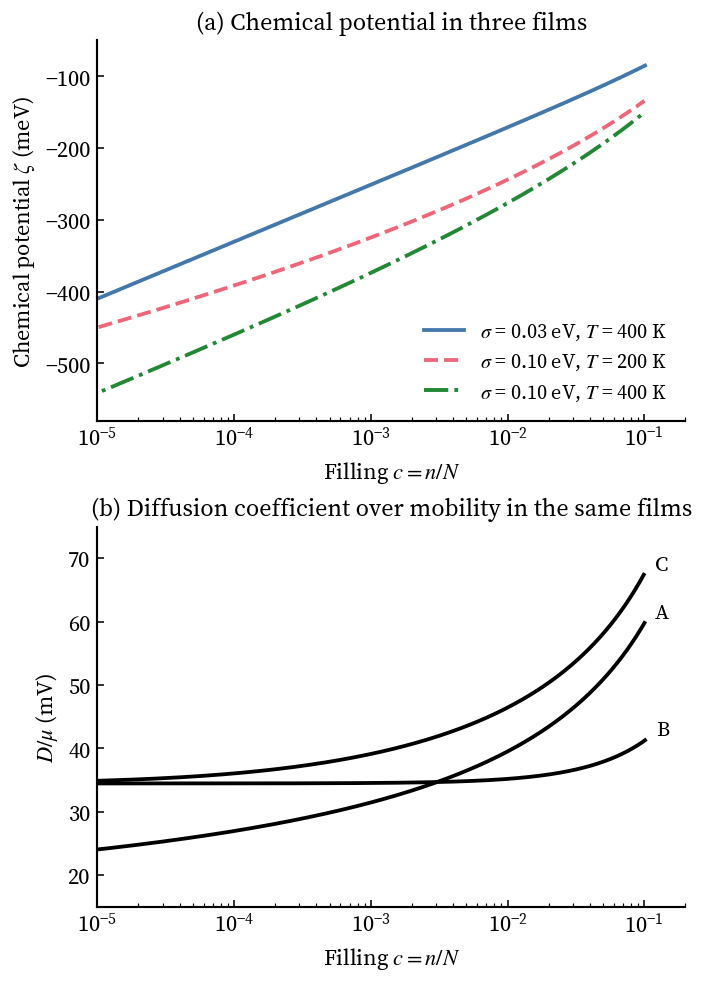

Consider a model film whose localized states have Gaussian-distributed energies of width $\sigma$. Each state holds at most one carrier of charge $e$, and carriers otherwise interact only through their mean potential.

In equilibrium, drift in the field $F$ cancels diffusion: $\mu nF = D\,dn/dx$. The electrochemical potential is also uniform, so $d\zeta/dx = eF$. Eliminating $F$ gives

$$\frac{D}{\mu}=\frac{1}{e}\,\frac{d\zeta}{d\ln n}.$$

So the slopes in (a), an energy measured at rest, fix the heights in (b), a ratio measured from motion.

Test this on the blue line. Between $c=10^{-4}$ and $10^{-2}$ it climbs about 160 meV, or 80 meV per decade. A decade is $\ln 10 = 2.30$ in $\ln n$, so $D/\mu \approx 80/2.30 \approx 35$ mV: the flat part of B.

Why do the lines steepen? As deep states fill, exclusion leaves less room there, and multiplying $n$ by a given factor takes a larger rise in $\zeta$.

Now follow the vertical gap between the blue and dashed lines. It widens, then narrows. Where it is widest, the two lines are parallel, so both films must have the same $D/\mu$. Find that filling in (a), then look straight below it in (b): two curves cross there, and the one crossing B belongs to the dashed line.